\section*{Premises and conventions}

A particle of mass $m$ and coordinate $q$ leaves a potential well by crossing a barrier while coupled to a bath. The task is to find the temperature $T_0$ at which a further fluctuation mode at the barrier turns unstable, and the escape rate $R$ for $T>T_0$. We write $\beta=1/(k_BT)$ and $\nu_n=2\pi n/(\hbar\beta)$. The premises are as follows.

\begin{enumerate}
\item The bath consists of $N$ harmonic oscillators, coupled linearly to $q$:
\begin{equation}
H=\frac{p^2}{2m}+V(q)+\sum_{\alpha=1}^{N}\left[\frac{p_\alpha^2}{2m_\alpha}+\frac{m_\alpha\omega_\alpha^2}{2}\left(x_\alpha-\frac{c_\alpha q}{m_\alpha\omega_\alpha^2}\right)^2\right].
\label{ham}
\end{equation}
The limit of a continuous bath is taken at the end.
\item The potential is quadratic in the regions that matter: $V=\tfrac12 m\omega_0^2q^2$ in the well and $V=V_b-\tfrac12 m\omega_b^2(q-q_b)^2$ at the barrier. The barrier parabola is used for all energies in the thermal average.
\item States approaching the barrier from the well carry canonical weights. No particles arrive from the far side, and a transmitted particle does not return.
\end{enumerate}

The classical equation of motion that follows from \eqref{ham} contains the friction kernel
\begin{equation}
\gamma(t)=\frac1m\sum_\alpha\frac{c_\alpha^2}{m_\alpha\omega_\alpha^2}\cos\omega_\alpha t,
\qquad
\hat\gamma(z)=\int_0^\infty e^{-zt}\gamma(t)\,dt=\frac1m\sum_\alpha\frac{c_\alpha^2}{m_\alpha\omega_\alpha^2}\,\frac{z}{z^2+\omega_\alpha^2}.
\label{kernel}
\end{equation}

\section*{(a) Elimination of the bath [4 marks]}

Measure all coordinates from the stationary point considered (well or barrier top) and multiply each by the square root of its mass. Call the results $u_0$ and $u_\alpha$. With $g_\alpha=c_\alpha/\sqrt{m\,m_\alpha}$ the potential energy, apart from its value at the stationary point, is $\tfrac12u^{T}K_su$, where
\begin{equation}
(K_s)_{00}=s+\sum_\alpha\frac{g_\alpha^2}{\omega_\alpha^2},\qquad
(K_s)_{0\alpha}=-g_\alpha,\qquad
(K_s)_{\alpha\alpha'}=\omega_\alpha^2\delta_{\alpha\alpha'} .
\end{equation}
Here $s=\omega_0^2$ in the well and $s=-\omega_b^2$ at the barrier. The corresponding matrices are $K_w$ and $K_b$.

In the path integral for the partition function, paths are periodic in imaginary time with period $\hbar\beta$. Expanding $u(\tau)=\sum_n u_n e^{i\nu_n\tau}$ with $u_{-n}=u_n^*$ gives the Euclidean action at the barrier,
\begin{equation}
S=\hbar\beta V_b+\frac{\hbar\beta}{2}\sum_{n=-\infty}^{\infty}u_n^\dagger\left(\nu_n^2+K_b\right)u_n .
\end{equation}
The bath components enter quadratically with positive coefficients $\nu_n^2+\omega_\alpha^2$. Their Gaussian integration therefore sets them to their stationary values $u_{\alpha,n}=g_\alpha u_{0,n}/(\nu_n^2+\omega_\alpha^2)$ in the exponent. What remains is the coefficient
\begin{align}
\Lambda_n&=\nu_n^2-\omega_b^2+\sum_\alpha g_\alpha^2\left(\frac1{\omega_\alpha^2}-\frac1{\nu_n^2+\omega_\alpha^2}\right)\nonumber\\
&=\nu_n^2-\omega_b^2+\sum_\alpha\frac{g_\alpha^2}{\omega_\alpha^2}\,\frac{\nu_n^2}{\nu_n^2+\omega_\alpha^2}
=\nu_n^2+|\nu_n|\hat\gamma(|\nu_n|)-\omega_b^2 .
\label{lambda}
\end{align}
The last step uses \eqref{kernel}. The reduced action is thus
\begin{equation}
S_{\rm red}=\hbar\beta V_b+\frac{m\hbar\beta}{2}\sum_n\Lambda_n|q_n|^2 ,
\end{equation}
and the friction term in $\Lambda_n$ is the contribution of the imaginary-time influence functional.

The same elimination, done on a determinant by the Schur complement, gives for either stationary point and $z\ge0$
\begin{equation}
\det(z^2+K_s)=\left[z^2+z\hat\gamma(z)+s\right]\prod_\alpha(z^2+\omega_\alpha^2).
\label{schur}
\end{equation}

\section*{(b) Crossover temperature [3 marks]}

Define $f(z)=z^2+z\hat\gamma(z)$. By \eqref{kernel}, $z\hat\gamma(z)$ is a sum of terms proportional to $z^2/(z^2+\omega_\alpha^2)$ with positive coefficients. Each term increases with $z>0$, so $f$ rises strictly from $f(0)=0$ to infinity. There is one positive root $\omega_R$ of
\begin{equation}
\omega_R^2+\omega_R\hat\gamma(\omega_R)=\omega_b^2 ,
\label{wr}
\end{equation}
and $\Lambda_n>0$ holds for $n\neq0$ precisely when $|\nu_n|>\omega_R$.

The coefficient $\Lambda_0=-\omega_b^2$ is negative at every temperature; it belongs to uniform displacement across the barrier. Among the other coefficients, $\Lambda_{\pm1}$ are the smallest. They change sign at $\nu_1=\omega_R$, which gives
\begin{equation}
T_0=\frac{\hbar\omega_R}{2\pi k_B}.
\label{t0}
\end{equation}
For $T>T_0$ the barrier has one unstable direction in the space of periodic paths. Just below $T_0$ the real and imaginary parts of $q_1$ add two more. Since $\hat\gamma(\omega_R)\ge0$, equation \eqref{wr} also shows that $\omega_R\le\omega_b$: friction cannot raise $T_0$.

\section*{(c) Normal modes [3 marks]}

\emph{Barrier.} A negative eigenvalue $-\lambda^2$ of $K_b$ requires $\det(\lambda^2+K_b)=0$. By \eqref{schur} this means $f(\lambda)=\omega_b^2$, hence $\lambda=\omega_R$. Because $f$ has positive slope there, the root is simple and there is one negative eigenvalue. Setting $z=0$ in \eqref{schur} gives $\det K_b\ne0$, so no eigenvalue vanishes. The remaining $N$ eigenvalues are positive; call them $\lambda_j^2$ with $j=1,\dots,N$.

\emph{Well.} For $s=\omega_0^2$ the right side of \eqref{schur} is positive for all $z\ge0$. All $N+1$ eigenvalues of $K_w$ are therefore positive; call them $\Omega_j^2$ with $j=0,\dots,N$.

Setting $z=0$ in \eqref{schur} at both points yields
\begin{equation}
\prod_{j=0}^N\Omega_j^2=\omega_0^2\prod_\alpha\omega_\alpha^2,\qquad
\omega_R^2\prod_{j=1}^N\lambda_j^2=\omega_b^2\prod_\alpha\omega_\alpha^2 ,
\end{equation}
and, after taking positive square roots and dividing,
\begin{equation}
\frac{\prod_{j=0}^N\Omega_j}{\prod_{j=1}^N\lambda_j}=\frac{\omega_0\omega_R}{\omega_b}.
\label{ratio}
\end{equation}

\section*{(d) Thermal flux over the barrier [4 marks]}

In normal coordinates the barrier Hamiltonian separates into an inverted parabola of frequency $\omega_R$ and $N$ oscillators. The oscillator quantum numbers are conserved during the crossing. For energy $E$ in the unstable mode, measured from the barrier top, the standard transmission probability of an inverted parabola is
\begin{equation}
P(E)=\frac{1}{1+e^{-2\pi E/(\hbar\omega_R)}} .
\end{equation}

There are $dp/(2\pi\hbar)$ incoming states per unit length, and they move with velocity $dE/dp$. Their attempt flux is therefore $dE/(2\pi\hbar)$. Weighting it with $e^{-\beta E}P(E)$ and substituting $t=e^{-2\pi E/(\hbar\omega_R)}$ and $a=\hbar\beta\omega_R/(2\pi)=T_0/T$ gives
\begin{equation}
J=\int_{-\infty}^{\infty}\frac{dE}{2\pi\hbar}\,e^{-\beta E}P(E)
=\frac{\omega_R}{4\pi^2}\int_0^\infty\frac{t^{a-1}}{1+t}\,dt
=\frac{\omega_R}{4\pi\sin(\hbar\beta\omega_R/2)} .
\label{flux}
\end{equation}
The $t$-integral is the beta integral $\Gamma(a)\Gamma(1-a)=\pi/\sin\pi a$. It converges for $0<a<1$, that is, for $T>T_0$. The temperature at which the path fluctuation becomes unstable is thus the temperature at which the thermal flux diverges.

Each stable mode of frequency $\omega$ contributes the partition function $1/[2\sinh(\hbar\beta\omega/2)]$. Dividing the total flux by the partition function of the well gives
\begin{equation}
R=e^{-\beta V_b}\,J\;
\frac{\prod_{j=0}^N2\sinh(\hbar\beta\Omega_j/2)}{\prod_{j=1}^N2\sinh(\hbar\beta\lambda_j/2)} .
\label{modes}
\end{equation}

\section*{(e) Quantum correction factor [4 marks]}

Euler's products, written with $\nu_n=2\pi n/(\hbar\beta)$, are
\begin{equation}
2\sinh\frac{\hbar\beta\Omega}{2}=\hbar\beta\Omega\prod_{n=1}^\infty\frac{\nu_n^2+\Omega^2}{\nu_n^2},
\qquad
2\sin\frac{\hbar\beta\omega_R}{2}=\hbar\beta\omega_R\prod_{n=1}^\infty\frac{\nu_n^2-\omega_R^2}{\nu_n^2}.
\end{equation}
Insert them into \eqref{flux} and \eqref{modes}. The numerator has $N+1$ factors $\hbar\beta$. The denominator has $N$ from the stable modes and one from the sine, so they cancel. The factors $\nu_n^2$ cancel in the same way. This leaves
\begin{equation}
R=\frac{e^{-\beta V_b}}{2\pi}\,
\frac{\prod_{j=0}^N\Omega_j}{\prod_{j=1}^N\lambda_j}
\prod_{n=1}^\infty
\frac{\prod_{j=0}^N(\nu_n^2+\Omega_j^2)}{(\nu_n^2-\omega_R^2)\prod_{j=1}^N(\nu_n^2+\lambda_j^2)} .
\end{equation}
For each $n$ the last fraction is $\det(\nu_n^2+K_w)/\det(\nu_n^2+K_b)$. In this ratio the bare bath factors of \eqref{schur} cancel. With \eqref{ratio} the result is
\begin{equation}
\boxed{\;R=\frac{\omega_0\omega_R}{2\pi\omega_b}\,e^{-\beta V_b}\,C,\qquad
C=\prod_{n=1}^{\infty}\frac{\nu_n^2+\nu_n\hat\gamma(\nu_n)+\omega_0^2}{\nu_n^2+\nu_n\hat\gamma(\nu_n)-\omega_b^2},\qquad T>T_0.\;}
\label{result}
\end{equation}

\emph{Continuous bath.} Let $N\to\infty$ such that $z\hat\gamma(z)$ tends to a continuous function for $z>0$. The root $\omega_R$ then converges, because $f$ stays strictly increasing. For $\nu_n>\omega_b$ each factor of $C$ differs from one by at most
\begin{equation}
\frac{\omega_0^2+\omega_b^2}{\nu_n^2-\omega_b^2},
\end{equation}
which does not depend on the bath and has a convergent sum over $n$. The finitely many other factors converge one by one for $T>T_0$. The limit may therefore be taken inside the product, and \eqref{result} holds for the continuous bath.

\emph{Sign of the correction.} Above $T_0$ every denominator is positive and smaller than its numerator. Hence $C>1$: at fixed $V$, $\hat\gamma$ and $T$, the quantum factor raises the rate. As $T\to\infty$ every $\nu_n$ with $n\geq1$ grows without bound and $C\to1$, which leaves the classical rate
\begin{equation}
R_{\rm cl}=\frac{\omega_0\omega_R}{2\pi\omega_b}\,e^{-\beta V_b}.
\end{equation}

\section*{(f) Ohmic friction [3 marks]}

For $\hat\gamma(z)=\gamma$, equation \eqref{wr} is quadratic and its positive root is
\begin{equation}
\omega_R=\sqrt{\omega_b^2+\frac{\gamma^2}{4}}-\frac{\gamma}{2}.
\label{ohmic}
\end{equation}
The denominator of $C$ factorises as $(\nu_n-\omega_R)(\nu_n+\omega_R+\gamma)$, since $\omega_R(\omega_R+\gamma)=\omega_b^2$. For $\omega_0>\gamma/2$ the numerator is $(\nu_n+\mu)(\nu_n+\mu^*)$ with $\mu=\gamma/2+i\sqrt{\omega_0^2-\gamma^2/4}$. Dividing every factor by $\nu_1$ turns $C$ into products of the form
\begin{equation}
\prod_{n=1}^{M}(n+x)=\frac{\Gamma(M+1+x)}{\Gamma(1+x)},\qquad
\frac{\Gamma(M+1+x)}{M!\,M^{x}}\to1\quad(M\to\infty).
\end{equation}
The shifts $x$ add up to $\gamma/\nu_1$ in both numerator and denominator, so the powers of $M$ cancel and
\begin{equation}
C=\frac{\Gamma\!\left(1-\omega_R/\nu_1\right)\Gamma\!\left(1+(\omega_R+\gamma)/\nu_1\right)}{\left|\Gamma\!\left(1+\mu/\nu_1\right)\right|^2}.
\label{closed}
\end{equation}

\section*{(g) Illustration: H and D hopping on Cu(001) [4 marks]}

Take a one-coordinate model of H and D hopping on Cu(001) at 60 K, and compute the rate across one barrier. The masses are 1.008 amu and 2.014 amu. The assumed parameters are a barrier $V_b=$ 160 meV and, for H, $\hbar\omega_0=$ 60 meV, $\hbar\omega_b=$ 25 meV and $\hbar\gamma=$ 2 meV. The results are those of the model.

Both isotopes are assumed to have the same potential and the same friction coefficient $m\gamma$. Then $\omega_0$ and $\omega_b$ scale as $m^{-1/2}$, while $\gamma$ scales as $m^{-1}$. Equations \eqref{ohmic}, \eqref{t0}, \eqref{closed} and \eqref{result} give:

\begin{center}
\begin{tabular}{lcc}
Quantity & H & D\\ \hline
$\hbar\omega_0$ (meV) & 60 & 42.4\\
$\hbar\omega_b$ (meV) & 25 & 17.7\\
$\hbar\gamma$ (meV) & 2 & 1.00\\
$\hbar\omega_R$ (meV) & 24.0 & 17.2\\
$T_0$ (K) & 44.4 & 31.8\\
$R_{\rm cl}$ (s$^{-1}$) & 0.507 & 0.363\\
$C$ & 88.6 & 12.2\\
$R$ (s$^{-1}$) & 44.9 & 4.44
\end{tabular}
\end{center}

Both crossover temperatures lie below 60 K, so \eqref{result} applies to both isotopes.

The flux integral \eqref{flux} includes energies below the well minimum, $E<-V_b$, where the model has no incoming states. Their share can be bounded. With $\beta_0=1/(k_BT_0)$ one has $P(E)<e^{\beta_0E}$, and therefore
\begin{equation}
\frac1J\int_{-\infty}^{-V_b}\frac{dE}{2\pi\hbar}\,e^{-\beta E}P(E)
<\frac{2\sin(\pi T_0/T)}{\hbar\omega_R(\beta_0-\beta)}\,e^{-(\beta_0-\beta)V_b}.
\end{equation}
For H the right side is 16 parts per million.

The isotope ratio is $R_{\rm H}/R_{\rm D}=$ 10.1, against 1.40 for the classical rates. The Boltzmann factor $e^{-\beta V_b}$ is common to both isotopes, so the increase comes from the ratio of the correction factors, $C_{\rm H}/C_{\rm D}=$ 7.24.

The quantum correction factor $C$ is plotted against temperature for both isotopes, with $\hbar\omega_0=$ 60 meV, $\hbar\omega_b=$ 25 meV and $\hbar\gamma=$ 2 meV held fixed for H and scaled by mass for D. On cooling, the curve for H climbs steeply towards its crossover temperature of 44.4 K and pulls away from that for D. On warming, the two curves draw together and fall towards the classical limit $C=1$.

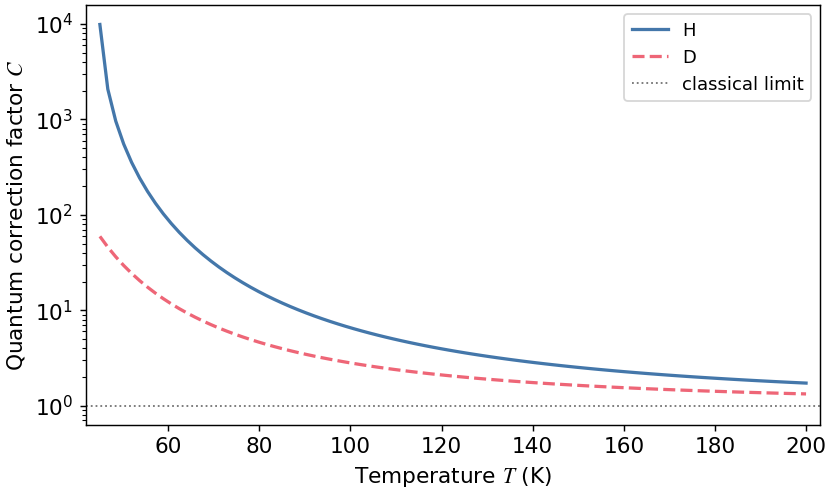

